# Radical utilisation in a well-mixed clean chamber

## Statement

Oxygen atoms from a remote source enter a chamber that is partly covered by a carbon film. The utilisation $U$ is the fraction of the incoming atoms that the film consumes. In the steady state

$$
U=\frac{\varepsilon A_f}{\Sigma},\qquad \Sigma=\varepsilon A_f+\gamma A_w+\frac{4}{\bar v}S,\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m}} .
$$

| Symbol | Meaning |
|---|---|
| $A_f,\ A_w$ | area covered by film; bare wall area |
| $\varepsilon$ | probability that an atom arriving on film is consumed by it |
| $\gamma$ | probability that an atom arriving on bare wall is lost there |
| $S$ | volumetric pumping speed at the chamber |
| $m,\ T,\ \bar v$ | mass, temperature and mean speed of the atoms |
| $n,\ V$ | number density of atoms; chamber volume |
| $Q$ | atoms supplied per unit time |

The term $A_p=(4/\bar v)S$ is an area. A surface of this size that removed every arriving atom would take out as many atoms as the pump. The sum $\Sigma$ is therefore the total effective loss area, and $U$ is the film's share of it.

Two further results are proved below.

**Supply of finite duration.** With constant areas and no atoms present at the start, the same $U$ gives the consumed fraction of all atoms supplied, whatever the time course of the supply.

**Complete clean of an uneven film.** Let the film initially cover $A_0$ with mean thickness $\bar h$ and greatest thickness $h_m$, and let $A=A_f+A_w$ be the constant total area. Of all atoms removed from the gas until the last film disappears, the film has consumed the fraction

$$
\bar U=\frac{\varepsilon A_0\bar h}{(\varepsilon-\gamma)A_0\bar h+(\gamma A+A_p)\,h_m}.
$$

## Premises

1. The density $n$ is uniform in the chamber and has the same value at the pump port. Atoms arrive at each surface with the velocity distribution of a Maxwell gas of density $n$ and temperature $T$.
2. An atom arriving on film is consumed with probability $\varepsilon$; one arriving on bare wall is lost with probability $\gamma$. Otherwise it returns to the gas as an atom. Both probabilities are constant, and every atom lost on film takes part in removing carbon.
3. The pump removes gas at the volume rate $S$, and hence atoms at the rate $Sn$.
4. The source is the sole supply of atoms. Atoms are neither formed nor lost by reactions in the gas, and reaction products release no atoms.
5. For the removal of the film, $\nu$ oxygen atoms are consumed per carbon atom removed, and the film contains $N_C$ carbon atoms per unit volume. A cleared surface has the loss probability $\gamma$ of the bare wall. The area of a surface element does not depend on the film thickness on it.

The first four premises suffice for $U$; premise 5 enters with the film thickness.

## Proof of the utilisation formula

### Step 1: arrivals per unit area

Let $u$ be the velocity component towards a surface. Its Maxwell distribution is

$$
f(u)=\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mu^2/(2k_BT)} .
$$

In a time $dt$, atoms with component $u>0$ reach the surface from a layer of depth $u\,dt$. The number arriving per unit area and time is therefore

$$
J=n\int_0^\infty u f(u)\,du
=n\sqrt{\frac{m}{2\pi k_BT}}\;\frac{k_BT}{m}
=n\sqrt{\frac{k_BT}{2\pi m}} .
$$

The mean speed follows from the distribution of the speed $s$. With $a=m/(2k_BT)$ and $\int_0^\infty s^3e^{-as^2}ds=1/(2a^2)$,

$$
\bar v=4\pi\left(\frac{a}{\pi}\right)^{3/2}\int_0^\infty s^3e^{-as^2}\,ds
=\frac{2}{\sqrt{\pi a}}
=\sqrt{\frac{8k_BT}{\pi m}} .
$$

Since $\sqrt{k_BT/(2\pi m)}=\tfrac14\sqrt{8k_BT/(\pi m)}$, the arrival flux is

$$
J=\frac{n\bar v}{4}.
$$

### Step 2: the three loss rates

Multiplying the flux by area and loss probability gives the two surface losses; premise 3 gives the third:

$$
R_f=\frac{\bar v n}{4}\,\varepsilon A_f,\qquad
R_w=\frac{\bar v n}{4}\,\gamma A_w,\qquad
R_p=Sn=\frac{\bar v n}{4}\,A_p .
$$

Their sum is $\bar v n\Sigma/4$.

### Step 3: atom balance

The number of atoms in the chamber is $Vn$. By premise 4 it changes through supply and these three losses:

$$
V\frac{dn}{dt}=Q-\frac{\bar v\Sigma}{4}\,n .
$$

For constant $Q$ and constant areas, the solution with initial density $n_0$ is

$$
n(t)=n_s+(n_0-n_s)e^{-t/\tau},\qquad
n_s=\frac{4Q}{\bar v\Sigma},\qquad
\tau=\frac{4}{\bar v\Sigma}V.
$$

Substitution confirms it: the left side of the balance is $-V(n-n_s)/\tau=-\bar v\Sigma(n-n_s)/4$, which equals the right side because $\bar v\Sigma n_s/4=Q$.

### Step 4: the film's share

In the steady state, the film consumes atoms at the rate

$$
R_f=\frac{\bar v n_s}{4}\,\varepsilon A_f=Q\,\frac{\varepsilon A_f}{\Sigma}.
$$

Division by $Q$ gives the stated $U$. The same division gives the shares $\gamma A_w/\Sigma$ for the bare wall and $A_p/\Sigma$ for the pump. The three shares add up to one. $\square$

### Step 5: supply of finite duration

Let $Q(t)$ vary in time and vanish after some moment, with $n=0$ at the start. Once the supply has ended, $n$ decays as $e^{-t/\tau}$ to zero. Integrating the balance over all times makes the left side vanish, so

$$
\int Q\,dt=\frac{\bar v\Sigma}{4}\int n\,dt .
$$

The film consumes $(\bar v\varepsilon A_f/4)\int n\,dt$ atoms. The quotient of the two quantities is again $\varepsilon A_f/\Sigma=U$. $\square$

## Consequences for a fixed film area

**Pumping.** Dividing numerator and denominator by $\varepsilon A_f$ gives

$$
U=\left(1+\frac{\gamma A_w+A_p}{\varepsilon A_f}\right)^{-1}.
$$

At fixed probabilities, areas and temperature, a lower pumping speed raises $U$. The limit for $S\to0$ is

$$
U_{\max}=\frac{\varepsilon A_f}{\varepsilon A_f+\gamma A_w}.
$$

Wall loss thus sets a ceiling that a change of pumping speed cannot lift.

**Surface arrivals per atom.** In the steady state, atoms arrive on the surfaces at the rate $\bar v n_sA/4$ and enter the chamber at the rate $Q$. An atom therefore makes on average

$$
\frac{\bar v n_sA}{4Q}=\frac{A}{\Sigma}
$$

arrivals on film or bare wall before it is lost, counting the arrival that removes it.

**Film recession.** Let $x$ be the depth of film removed where film is still present. Consumption per unit film area is $\varepsilon\bar v n/4$, and removal of a depth $dx$ requires $\nu N_C\,dx$ atoms per unit area. Hence

$$
\frac{dx}{dt}=\frac{\varepsilon\bar v n}{4\nu N_C}.
$$

In the steady state this becomes

$$
\frac{dx}{dt}=\frac{\varepsilon Q}{\nu N_C\Sigma}=\frac{UQ}{\nu N_CA_f}.
$$

## The clean as film area disappears

With $A_w=A-A_f$, the effective loss area is

$$
\Sigma=(\varepsilon-\gamma)A_f+\gamma A+A_p .
$$

Differentiating $\ln U=\ln(\varepsilon A_f)-\ln\Sigma$ at fixed $A$ gives

$$
\frac{A_f}{U}\frac{\partial U}{\partial A_f}
=1-\frac{(\varepsilon-\gamma)A_f}{\Sigma}
=\frac{\gamma A+A_p}{\Sigma}>0 .
$$

The utilisation therefore falls as film area disappears. For $\varepsilon>\gamma$, $\Sigma$ falls as well, so the steady recession rate at constant $Q$ rises. The remaining film is removed faster, while a smaller fraction of the supplied atoms is used.

### Proof of the formula for the complete clean

Because $n$ and $\varepsilon$ are uniform, all remaining film recedes by the same depth $x(t)$. A surface element of initial thickness $h$ is covered while $x<h$. Let $A_f(x)$ be the area whose initial thickness exceeds $x$. An element $dA$ of thickness $h$ contributes to this area over an interval of length $h$, so

$$
\int_0^{h_m}A_f(x)\,dx=\int h\,dA=A_0\bar h ,
$$

which is the initial film volume.

The recession law gives $\bar v n\,dt/4=(\nu N_C/\varepsilon)\,dx$. During the step $dx$, the number of atoms lost in all three ways is

$$
\frac{\bar v n}{4}\,\Sigma\,dt=\frac{\nu N_C}{\varepsilon}\,\Sigma(x)\,dx ,
$$

and the number consumed by film is $\nu N_CA_f(x)\,dx$. Integrating both from $0$ to $h_m$ and dividing yields

$$
\bar U=\frac{\varepsilon\int_0^{h_m}A_f\,dx}{\int_0^{h_m}\Sigma\,dx}
=\frac{\varepsilon A_0\bar h}{(\varepsilon-\gamma)A_0\bar h+(\gamma A+A_p)h_m}. \qquad\square
$$

The density has cancelled, so this proof needs no steady state. At fixed $A_0$, the thickness profile enters through $\bar h$ and $h_m$ alone. Division by $\bar h$ shows how it acts:

$$
\bar U=\frac{\varepsilon A_0}{(\varepsilon-\gamma)A_0+(\gamma A+A_p)\,h_m/\bar h}.
$$

For an even film, $h_m=\bar h$ and $\bar U$ equals the initial $U$. For an uneven film, $h_m>\bar h$ and $\bar U$ is smaller.

### Duration of the clean

Let $Q$ be constant, let $n=0$ at the start, and let the last film disappear at time $t_e$. The film has then consumed $\nu N_CA_0\bar h$ atoms, and $\nu N_CA_0\bar h/\bar U$ atoms have been lost in total. The supply has also provided the atoms still in the gas:

$$
Qt_e=\frac{\nu N_CA_0\bar h}{\bar U}+Vn(t_e).
$$

The last term has a simple bound when $\varepsilon\ge\gamma$. Then $\Sigma\ge\Sigma_e$ with $\Sigma_e=\gamma A+A_p$, and the balance gives

$$
V\frac{dn}{dt}\le Q-\frac{\bar v\Sigma_e}{4}n .
$$

Multiplying by $e^{t/\tau_e}$, with $\tau_e=(4/\bar v\Sigma_e)V$, and integrating from $n=0$ gives

$$
Vn(t)\le Q\tau_e\left(1-e^{-t/\tau_e}\right)<Q\tau_e .
$$

The duration therefore lies between

$$
t_1=\frac{\nu N_CA_0\bar h}{\bar UQ}\qquad\text{and}\qquad t_1+\tau_e .
$$

## Numerical illustration: carbon film in a quartz-lined chamber

A model chamber lined with quartz has a volume of 0.05 m³. Carbon film covers 0.3 m² of the lining, and 0.5 m² is bare. The pumping speed is 0.1 m³/s. The source supplies 10²⁰ oxygen atoms per second; their mass is 15.999 amu and their temperature 400 K. The assumed probabilities are $\varepsilon=$ 0.005 on the film and $\gamma=$ 0.0005 on the quartz.

The mean speed is $\bar v=$ 728 m/s. The effective loss areas and the resulting shares at the start are:

| Fate of an atom | Effective area (cm²) | Share of incoming atoms (%) |
|---|---|---|
| consumed by carbon film | 15 | 65.2 |
| lost on bare quartz | 2.50 | 10.9 |
| pumped away | 5.50 | 23.9 |

The initial utilisation is thus $U=$ 0.652. With the film area unchanged, its limit for vanishing pumping speed is 0.857. An atom makes on average 348 surface arrivals. The steady density is 2.39 × 10²⁰ m⁻³, approached with the time constant $\tau=$ 0.120 s.

As the pumping speed falls, the utilisation rises and levels off at a ceiling, which is lower for a larger wall loss probability $\gamma$. The curves show the steady-state $U$ against $S$ for three values of $\gamma$, with $\varepsilon=$ 0.005, $A_f=$ 0.3 m², $A_w=$ 0.5 m² and $T=$ 400 K held fixed.

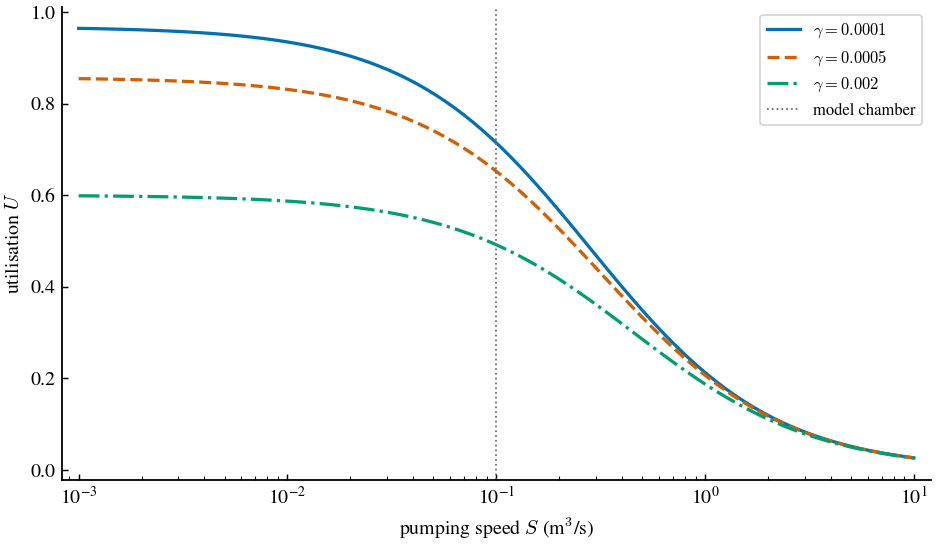

The initial film thickness ranges from 200 nm to 1000 nm, with equal areas in equal thickness intervals, so its mean is 600 nm. The film is assumed to contain 10²³ carbon atoms per cm³, and the assumed consumption is $\nu=$ 1.5 oxygen atoms per carbon atom.

The steady recession rate is 1.45 nm/s with the full film area and tends to 3.51 nm/s as the last film disappears. Over the complete clean, the utilisation is $\bar U=$ 0.511, below the initial value because the film is uneven. The lower bound on the duration is $t_1=$ 528 s, and the upper bound lies $\tau_e=$ 0.289 s above it. These results belong to the model chamber with its assumed probabilities and film parameters.